# Appendix: Heavy-light hole splitting of a strained box dot

**Conventions.** Hole energies are counted positive into the valence band, so the hole ground state has the lowest energy. The axes $x,y,z$ are the cubic axes of the crystal. The dot is a box with hard walls, height $L$ along $z$ and a square base of side $W$ along $x$ and $y$; both lengths are those of the dot in its final state of strain. The free-electron mass is $m_0$, and $\gamma_1,\gamma_2,\gamma_3$ are the Luttinger parameters, with $\gamma_1>2\gamma_2>0$. Heavy holes (HH) have $J_z=\pm3/2$ and light holes (LH) have $J_z=\pm1/2$, with quantization axis $z$. The splitting is

$$D=E_{LH}-E_{HH},$$

so $D>0$ means a heavy-hole ground state. There is no magnetic field. Problems 1 to 5 keep the four states of $J=3/2$; problem 6 adds the split-off band.

## Problem 1. Kinetic energy of heavy and light holes

The Luttinger Hamiltonian for $J=3/2$ is

$$H_k=\frac{\hbar^2}{2m_0}\Big[\big(\gamma_1+\tfrac52\gamma_2\big)k^2-2\gamma_2\sum_i k_i^2J_i^2-4\gamma_3\big(k_xk_y\{J_x,J_y\}+k_yk_z\{J_y,J_z\}+k_zk_x\{J_z,J_x\}\big)\Big],$$

with $\{A,B\}=(AB+BA)/2$. Find its diagonal elements and the elements that couple heavy to light holes.

**Solution.** The products $\{J_i,J_j\}$ with $i\neq j$ have no diagonal elements in the basis of $J_z$. The squares do. From $J_x^2+J_y^2+J_z^2=J(J+1)$ with $J=3/2$ and the equality of the diagonal elements of $J_x^2$ and $J_y^2$,

| State | $J_z^2$ | $\langle J_x^2\rangle=\langle J_y^2\rangle$ |
|---|---|---|
| HH | $9/4$ | $3/4$ |
| LH | $1/4$ | $7/4$ |

For heavy holes the coefficient of $k_x^2$ and $k_y^2$ is $\gamma_1+\tfrac52\gamma_2-\tfrac32\gamma_2$, and that of $k_z^2$ is $\gamma_1+\tfrac52\gamma_2-\tfrac92\gamma_2$. Light holes follow in the same way:

$$H_{HH}=\frac{\hbar^2}{2m_0}\big[(\gamma_1+\gamma_2)(k_x^2+k_y^2)+(\gamma_1-2\gamma_2)k_z^2\big],$$

$$H_{LH}=\frac{\hbar^2}{2m_0}\big[(\gamma_1-\gamma_2)(k_x^2+k_y^2)+(\gamma_1+2\gamma_2)k_z^2\big].$$

The heavy hole has the larger mass along $z$ and the smaller mass in the plane. All four coefficients are positive because $\gamma_1>2\gamma_2>0$.

The state $J_z=3/2$ couples to the light holes through

$$\langle\tfrac32|H_k|\tfrac12\rangle=-\frac{\hbar^2}{2m_0}\,2\sqrt3\,\gamma_3k_z(k_x-ik_y),$$

$$\langle\tfrac32|H_k|{-\tfrac12}\rangle=-\frac{\hbar^2}{2m_0}\sqrt3\,\big[\gamma_2(k_x^2-k_y^2)-2i\gamma_3k_xk_y\big].$$

Time reversal gives the corresponding elements for $J_z=-3/2$.

## Problem 2. Projection on the lowest box mode

Show that the Hamiltonian of problem 1 becomes diagonal when it is projected on the lowest mode of the box, and identify what the diagonal approximation drops.

**Solution.** Along an edge of length $\ell$ the normalized modes are $\phi_n(x)=\sqrt{2/\ell}\,\sin(n\pi x/\ell)$. With $k=-i\,d/dx$, the lowest one has

$$\langle\phi_1|k|\phi_1\rangle=-\frac i2\big[\phi_1^2\big]_0^\ell=0,\qquad \langle\phi_1|k^2|\phi_1\rangle=\frac{\pi^2}{\ell^2}.$$

The lowest box mode is the product of three such functions. In this mode the mean of $k_xk_z$ is the product of two vanishing means, and the same holds for $k_yk_z$ and $k_xk_y$. The remaining coupling contains $\langle k_x^2\rangle-\langle k_y^2\rangle$, which vanishes for a square base. The projected $4\times4$ matrix is therefore diagonal.

Couplings to other modes remain in the full problem. For example,

$$\langle\phi_2|k|\phi_1\rangle=-\frac{8i}{3\ell},$$

so the term $k_zk_x$ links the lowest heavy-hole mode to the light-hole mode with $\phi_2$ along $x$ and $z$ and $\phi_1$ along $y$. The diagonal approximation sets these couplings to zero, together with the heavy-light coupling inside higher modes with $n_x\neq n_y$, where $\langle k_x^2\rangle\neq\langle k_y^2\rangle$. Heavy and light holes then have separate ladders of levels. Since all coefficients in $H_{HH}$ and $H_{LH}$ are positive, the lowest level of each ladder belongs to $n_x=n_y=n_z=1$.

## Problem 3. Confinement splitting and level crossing

Find the splitting of the unstrained dot and the shape at which the levels cross.

**Solution.** The lowest mode has $\langle k_z^2\rangle=\pi^2/L^2$ and $\langle k_x^2+k_y^2\rangle=2\pi^2/W^2$. The difference of the two diagonal Hamiltonians is

$$H_{LH}-H_{HH}=\frac{\hbar^2}{2m_0}\big[4\gamma_2k_z^2-2\gamma_2(k_x^2+k_y^2)\big].$$

Inserting the means gives

$$D_{\rm conf}=K\left(\frac1{L^2}-\frac1{W^2}\right),\qquad K=\frac{2\pi^2\hbar^2\gamma_2}{m_0}.$$

The parameter $\gamma_1$ cancels because it shifts both levels equally. The vertical confinement raises the light hole more, and the lateral confinement raises the heavy hole more.

At $W=L$ the two contributions cancel. Since $K>0$, $D_{\rm conf}$ increases with $W$ at fixed $L$, so the levels cross: the ground state is a light hole for $W<L$ and a heavy hole for $W>L$. The degeneracy at $W=L$ also follows from the operator form. With equal means of $k_x^2$, $k_y^2$ and $k_z^2$, the sum $\sum_i\langle k_i^2\rangle J_i^2$ is proportional to $J_x^2+J_y^2+J_z^2$, which is a constant.

## Problem 4. Strain along the free direction

The dot material is strained equally along $x$ and $y$, $\varepsilon_{xx}=\varepsilon_{yy}=\varepsilon_\parallel$, without shear. It is free of stress along $z$. Find $\varepsilon_{zz}$ in linear elasticity.

**Solution.** For a cubic crystal without shear strain the elastic energy density is

$$u=\frac{C_{11}}2\big(2\varepsilon_\parallel^2+\varepsilon_{zz}^2\big)+C_{12}\big(\varepsilon_\parallel^2+2\varepsilon_\parallel\varepsilon_{zz}\big).$$

The stress along $z$ is its derivative with respect to $\varepsilon_{zz}$:

$$\sigma_{zz}=C_{11}\varepsilon_{zz}+2C_{12}\varepsilon_\parallel=0
\quad\Rightarrow\quad
\varepsilon_{zz}=-\frac{2C_{12}}{C_{11}}\varepsilon_\parallel.$$

The heavy-light splitting in problem 5 depends on the difference of the two strains,

$$\varepsilon_{zz}-\varepsilon_\parallel=-\left(1+\frac{2C_{12}}{C_{11}}\right)\varepsilon_\parallel .$$

For silicon the compiled values $C_{11}=$ 165.64 GPa and $C_{12}=$ 63.94 GPa (Oses 2018) give $1+2C_{12}/C_{11}=$ 1.772.

## Problem 5. Strain splitting and the complete result

In hole energy, and without shear, the Bir-Pikus Hamiltonian is

$$H_\varepsilon=-a_v(\varepsilon_{xx}+\varepsilon_{yy}+\varepsilon_{zz})+b\sum_i\big(J_i^2-\tfrac54\big)\varepsilon_{ii},$$

with the deformation potentials $a_v$ and $b<0$. Add uniform biaxial strain to the dot and find the total splitting.

**Solution.** The term with $a_v$ shifts all four states equally. In the second term, $J_x^2+J_y^2=J(J+1)-J_z^2$ with $J=3/2$ gives

$$b\sum_i\big(J_i^2-\tfrac54\big)\varepsilon_{ii}=b\big(J_z^2-\tfrac54\big)(\varepsilon_{zz}-\varepsilon_\parallel).$$

The bracket with $J_z^2$ equals $+1$ for heavy holes and $-1$ for light holes. Hence

$$D_{\rm strain}=-2b(\varepsilon_{zz}-\varepsilon_\parallel)=2b\left(1+\frac{2C_{12}}{C_{11}}\right)\varepsilon_\parallel .$$

Uniform strain does not act on the envelope, so this term adds to the confinement splitting. For biaxial compression $\varepsilon_\parallel=-|\varepsilon|$, and with $b=-|b|$

$$\boxed{E_{LH}-E_{HH}=\frac{2\pi^2\hbar^2\gamma_2}{m_0}\left(\frac1{L^2}-\frac1{W^2}\right)+2|b|\left(1+\frac{2C_{12}}{C_{11}}\right)|\varepsilon|}$$

Biaxial tension reverses the sign of the second term.

Compression also moves the crossing. With $S=2|b|(1+2C_{12}/C_{11})|\varepsilon|$, the condition $D=0$ gives

$$W_c=\frac{L}{\sqrt{1+SL^2/K}}.$$

A compressed dot thus has its crossing at $W_c<L$, and $W_c$ returns to $L$ when the strain vanishes.

At which shape does the ground state change from a light to a heavy hole, and how does strain move this crossing? The splitting $D$, in units of $K/L^2$, is plotted against $W/L$ without strain and with the strain term held fixed at $+K/(2L^2)$ for compression and $-K/(2L^2)$ for tension. Each curve rises through $D=0$ once, and compression moves the crossing to a narrower base while tension moves it to a wider one.

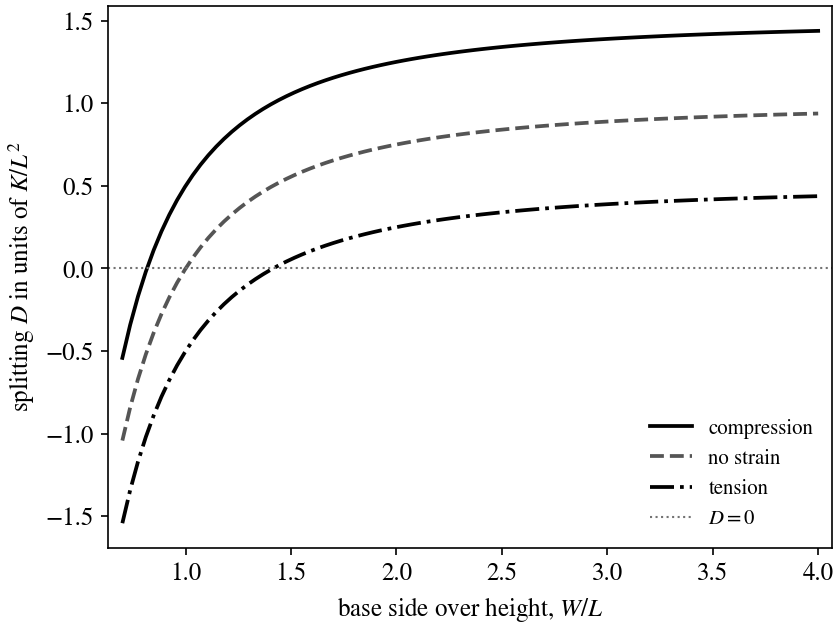

## Problem 6. Influence of the split-off band

Let the split-off states $J=1/2$ lie at a finite energy $\Delta_0$ above the $J=3/2$ states in the unstrained bulk. Confinement and strain act on the orbital part of the hole state and leave its spin alone. Keep the projection on the lowest box mode. Find the corrected splitting $D'$ in terms of $D$ and $\Delta_0$.

**Solution.** The three orbital states carry angular momentum one. The square symmetry of the dot makes the two in-plane orbitals degenerate, so apart from a constant the orbital Hamiltonian is $B\mathcal L_z^2$, where $\mathcal L_z$ is the orbital angular momentum in units of $\hbar$. The states with $J_z>0$ are

$$|HH\rangle=|1\uparrow\rangle,\qquad |LH\rangle=\sqrt{\tfrac23}\,|0\uparrow\rangle+\sqrt{\tfrac13}\,|1\downarrow\rangle,\qquad |SO\rangle=\sqrt{\tfrac23}\,|1\downarrow\rangle-\sqrt{\tfrac13}\,|0\uparrow\rangle .$$

Their mean values of $\mathcal L_z^2$ are $1$, $1/3$ and $2/3$, and the element between $LH$ and $SO$ is $\sqrt2/3$. The uncorrected splitting is $D=B(1/3-1)$, so $B=-3D/2$. With energies measured from the heavy hole, the light-hole and split-off states have the matrix

$$\begin{pmatrix}D&-D/\sqrt2\\-D/\sqrt2&\Delta_0+D/2\end{pmatrix}.$$

The heavy hole has $J_z=3/2$ and stays uncoupled. The lower eigenvalue is the corrected splitting,

$$D'=\frac12\left[\Delta_0+\frac{3D}2-\sqrt{\Delta_0^2-\Delta_0D+\frac{9D^2}4}\,\right]=D-\frac{D^2}{2\Delta_0}+O(D^3).$$

The determinant of the matrix is $D\Delta_0$. For $D>0$ both eigenvalues are positive and the heavy hole remains lowest. For $D<0$ one eigenvalue is negative and the ground state is mainly a light hole near the crossing. The crossing therefore stays at $D=0$, and without strain at $W=L$.

## Problem 7. An unstrained silicon nanowire dot

A dot in an unstrained silicon nanowire is 10 nm high and 30 nm wide. Its length along the wire is assumed to be 30 nm, which makes the base square. The wire runs along a cubic axis. The model uses the assumed parameters $\gamma_1=$ 4, $\gamma_2=$ 0.3 and $|b|=$ 2 eV. Find the ground state and the splitting, the effect of the split-off band, and the strain that would change the splitting by its own amount.

**Solution.** The strain term is zero. The vertical and lateral parts of the confinement splitting are

$$\frac K{L^2}\ \text{and}\ -\frac K{W^2},$$

with the values 4.51 meV and −0.501 meV. Their sum is

$E_{LH}-E_{HH}=$ **4.01 meV**.

The separate levels provide a check. Measured from the bulk band edge, problem 1 gives

| Level | Energy (meV) |
|---|---|
| HH | 16.38 |
| LH | 20.39 |

The ground state of the model dot is a heavy hole, as $W>L$ requires.

For the split-off band, the compiled spin-orbit splitting of silicon at 300 K is $\Delta_0=$ 0.044 eV (Ioffe Institute NSM archive). Used as the model's value, it lowers the splitting to $D'=$ 3.82 meV, a reduction of 4.8 %. This correction belongs to the single-mode projection; couplings between box modes are still left out.

Within the four-state result, the strain whose contribution equals the confinement splitting is

$$|\varepsilon_*|=\frac{D_{\rm conf}}{2|b|(1+2C_{12}/C_{11})}.$$

With the elastic constants of problem 4 this is 0.0566 %. Biaxial compression of this size doubles the splitting $D$. Biaxial tension of the same size cancels it and brings the heavy and light holes to their crossing. By the determinant in problem 6, the split-off band leaves this crossing strain unchanged.